# Two orders of oxidation, four rate parameters

**Lecturer:** Two pieces of one silicon wafer carry the same oxide, $x_0=$ 200 nm thick. One gets a dry step at 1200 °C and then a steam step at 920 °C. The other gets the same two steps in reverse order. Each dry step lasts $t_D=$ 7200 s, each steam step $t_S=$ 7200 s. These readings are made for the exercise and rounded to a tenth of a nanometre:

| Oxide | Symbol | Thickness (nm) |
|---|---|---|
| start | $x_0$ | 200.0 |
| after dry | $x_D$ | 352.0 |
| after steam | $x_S$ | 530.1 |
| after dry, then steam | $x_{DS}$ | 626.6 |
| after steam, then dry | $x_{SD}$ | 606.6 |

Each reading has a standard uncertainty $\sigma=$ 0.2 nm, rounding included, and the five errors are independent. Find the linear-parabolic parameters of both steps.

**Student:** The same two steps were run on both pieces. Why should the end thicknesses differ at all?

**Lecturer:** Take the model first. In step $i$, with $i=D$ or $S$,

$$\frac{dx}{dt}=r_i(x)=\frac{B_i}{2x+A_i},\qquad A_i,B_i>0 .$$

$A_i$ and $B_i$ are constant during a step and do not depend on which ambient grew the oxide already there. Temperature ramps add no growth. Now expand for short steps from thickness $x$. Dry first, then steam, gives

$$x+t_Dr_D+t_Sr_S+t_Dt_S\,r_Dr_S'+\dots$$

The reverse order has $r_Sr_D'$ in place of $r_Dr_S'$. Terms in one time alone are the same in both orders, so they cancel in the difference.

**Student:** Then what survives is $t_Dt_S(r_Dr_S'-r_Sr_D')$. With $r_i'=-2B_i/(2x+A_i)^2$, I get

$$x_{DS}-x_{SD}\simeq\frac{2t_Dt_SB_DB_S(A_S-A_D)}{(2x+A_D)^2(2x+A_S)^2}.$$

So the order matters if the $A$ values differ. But that is a short-step result. Couldn't long steps differ even when the $A$ values are equal?

**Lecturer:** No. Integrating one step from $p$ to $q$ gives

$$q^2-p^2+A(q-p)=Bt .$$

If $A_D=A_S=A$, each step adds its own $Bt$ to $x^2+Ax$. Both orders reach the same sum, and $x^2+Ax$ increases with $x$ for $x>0$, so the thicknesses agree. If $A_D\ne A_S$, the short-step term is nonzero. The steps therefore commute for all thicknesses and times if and only if $A_D=A_S$.

**Student:** Our end thicknesses differ by 20.0 nm. I'll put that into the short-step formula and solve for $A_S-A_D$.

**Lecturer:** You would need $B_D$ and $B_S$ too, and the steps would have to be short. Use the integrated law instead. Each ambient acted twice for the same time, once on a thinner oxide, $p\to q$, and once on a thicker one, $u\to v$:

$$q^2-p^2+A(q-p)=Bt=v^2-u^2+A(v-u).$$

**Student:** That is linear in $A$. With $g=q-p$, $h=v-u$ and $\Delta=g-h$,

$$A=\frac{(v^2-u^2)-(q^2-p^2)}{\Delta},\qquad B=\frac{q^2-p^2+Ag}{t}.$$

But what if $\Delta$ vanishes?

**Lecturer:** It can't in this model. The rate falls as $x$ rises, and the film that starts thicker stays thicker throughout the step. It therefore grows less, so $\Delta>0$. Now assign the readings.

**Student:** For dry, $(p,q,u,v)=(x_0,x_D,x_S,x_{SD})$. For steam, $(x_0,x_S,x_D,x_{DS})$. The growth differences are $\Delta_D=$ 75.5 nm and $\Delta_S=$ 55.5 nm. Then

- $A_D=$ 40.4 nm and $B_D=$ 12.51 nm²/s
- $A_S=$ 499.4 nm and $B_S=$ 56.37 nm²/s

The readings are good to a fraction of a nanometre. Surely the $A$ values are as well?

**Lecturer:** Differentiate and see. Start from $A\Delta=v^2-u^2-q^2+p^2$ and collect the terms.

**Student:** To first order in the errors,

$$\Delta\,dA=(2v+A)\,dv-(2u+A)\,du-(2q+A)\,dq+(2p+A)\,dp .$$

So each error is multiplied by a sum of thicknesses and divided by a growth difference. For independent errors,

$$\sigma_A=\frac{\sigma}{\Delta}\sqrt{(2v+A)^2+(2u+A)^2+(2q+A)^2+(2p+A)^2}.$$

That gives 5.0 nm for $A_D$ and 10.0 nm for $A_S$. For $B$, I'll add $g\sigma_A$ in quadrature to the errors of $q$ and $p$.

**Lecturer:** That would treat $A$ as independent of $q$ and $p$, yet it was computed from them. Insert $dA$ before squaring. From

$$t\,dB=(2q+A)\,dq-(2p+A)\,dp+g\,dA$$

and $1-g/\Delta=-h/\Delta$ follows

$$t\,dB=\frac{g\,[(2v+A)\,dv-(2u+A)\,du]-h\,[(2q+A)\,dq-(2p+A)\,dp]}{\Delta}.$$

Now the four reading errors are independent:

$$\sigma_B=\frac{\sigma}{t\Delta}\sqrt{g^2[(2v+A)^2+(2u+A)^2]+h^2[(2q+A)^2+(2p+A)^2]}.$$

**Student:** The uncertainties are 0.10 nm²/s for $B_D$ and 0.43 nm²/s for $B_S$. Of the four parameters, $A_D$ has the largest relative uncertainty, 12 percent. With errors like these, can I still claim that the two $A$ values differ?

**Lecturer:** Test that on the end thicknesses. Equal $A$ values would make them equal. Their measured difference has standard uncertainty $\sqrt2\,\sigma=$ 0.28 nm, so it lies 71 standard uncertainties from zero.

**Student:** And for the value of $A_S-A_D$, I combine $\sigma_{A_D}$ and $\sigma_{A_S}$ in quadrature?

**Lecturer:** The readings $x_0$, $x_D$ and $x_S$ enter both results. Subtract the two expressions for $dA$, collect the coefficient of each reading, and then add the squares. The result is

$$A_S-A_D=(\text{459.0}\pm\text{8.3})\ \text{nm}.$$

Quadrature of the separate uncertainties would give 11.2 nm, which is larger because it ignores the shared errors.

**Student:** What if the thickness gauge reads too high by the same $\delta$ everywhere? That isn't independent.

**Lecturer:** Put $p+\delta$, $q+\delta$, $u+\delta$ and $v+\delta$ into the formula for $A$. The numerator changes by $2\delta(h-g)=-2\delta\Delta$, while $\Delta$ stays fixed. So $A$ shifts by $-2\delta$. In $Bt$, the change $2\delta g$ of $q^2-p^2$ cancels the change $-2\delta g$ of $Ag$. A common offset leaves $B_D$, $B_S$ and $A_S-A_D$ unchanged.

**Student:** Now that I have all four parameters, let me try my short-step formula at $x=x_0$. For the full steps it gives 214 nm, more than five times the measured difference.

**Lecturer:** Now shorten both steps to 60 s and keep the inferred parameters. The formula gives 0.0148 nm, and the integrated law gives 0.0142 nm. They agree within a tenth. The sign is the same for the short and the full steps: here dry first, then steam, leaves the thicker oxide.

The thickness difference $x_{DS}-x_{SD}$ is plotted against the duration of each step, equal for both, with $x_0=$ 200 nm and the four inferred parameters held fixed. The short-step formula and the integrated law nearly coincide at the left, but as the steps lengthen the formula increasingly overestimates the difference. The integrated law passes through the measured difference at 7200 s, as it must, since the parameters were inferred from those readings.

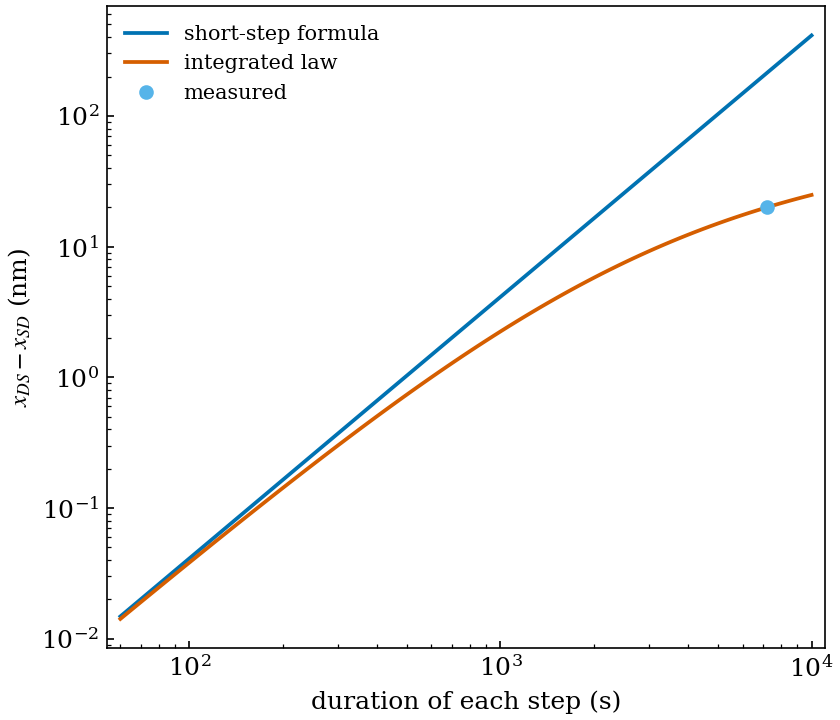

